# Balancing a two-node wave in a Gaussian well

We have one electron in a one-dimensional well shaped like an upside-down Gaussian, a model potential. I take the harmonic-oscillator wave with two nodes, keep its form, and allow myself one freedom: to stretch or squeeze it. How wide does it want to be?

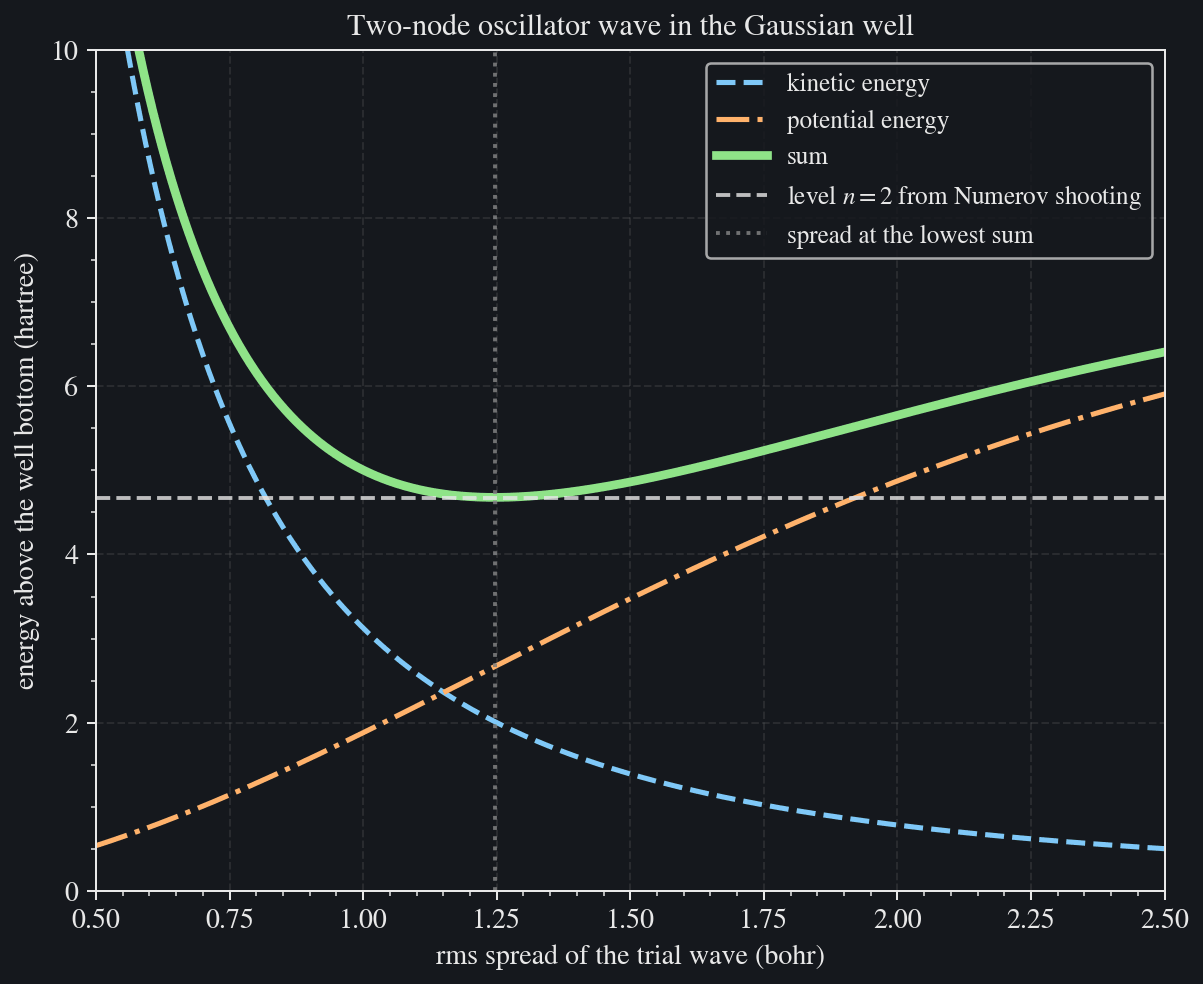

Start with the blue dashed curve, the kinetic energy $T$. Compare its height at a spread of 1 bohr with its height at 2 bohr: it drops to a quarter. Stretching a wave by a factor divides every slope in it by that factor, and $T$ goes with the slope squared. So widening by 1% lowers $T$ by 2%, whatever the well looks like.

The well enters through the orange curve, the mean potential energy $P$, measured from the bottom. Suppose that widening by 1% raises it by $s$%. In a parabolic well, $s$ would be 2 everywhere. Here the walls lean outwards and level off, and on the right you can see the orange curve bending over.

Now the green curve, the sum. At its lowest point, a small stretch must gain as much as it costs:

$$2T = sP$$

Follow the dotted line down from the green minimum and read the orange and blue heights where it cuts them. Put them into the balance. You should get $s \approx 1.5$. Two heights at a single spread have told us how steeply the orange curve climbs there, and a ruler laid along it will confirm that.

Next, look at where blue and orange cross. In a parabola, $s = 2$ makes the two energies equal at the minimum, so the crossing would sit on the dotted line. Which side is it on here? That sideways shift is the softness of the walls, made visible.

Last, the pale horizontal line. This is the level with two nodes, found separately by solving the Schrödinger equation numerically on a grid. The green curve comes down and touches it, to within the width of the drawn line.

For a ground state, the variational principle would forbid the green curve from dipping below the line. Here there is no such guard. Our wave is even, so it contains none of the odd one-node state, but it may contain some of the true ground state, which pulls the energy down. Admixtures of higher even states push it up. Write $c_k$ for the amount of true state $k$ in our wave, and $E_k$ for its energy:

$$E_{\text{trial}} - E_2 = \sum_k |c_k|^2\,(E_k - E_2)$$

The terms carry both signs. So the touch tells you that this sum is small. It could be small because every admixture is small, or because the pulls cancel. To decide, you would have to compare the waves themselves.

Timing: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
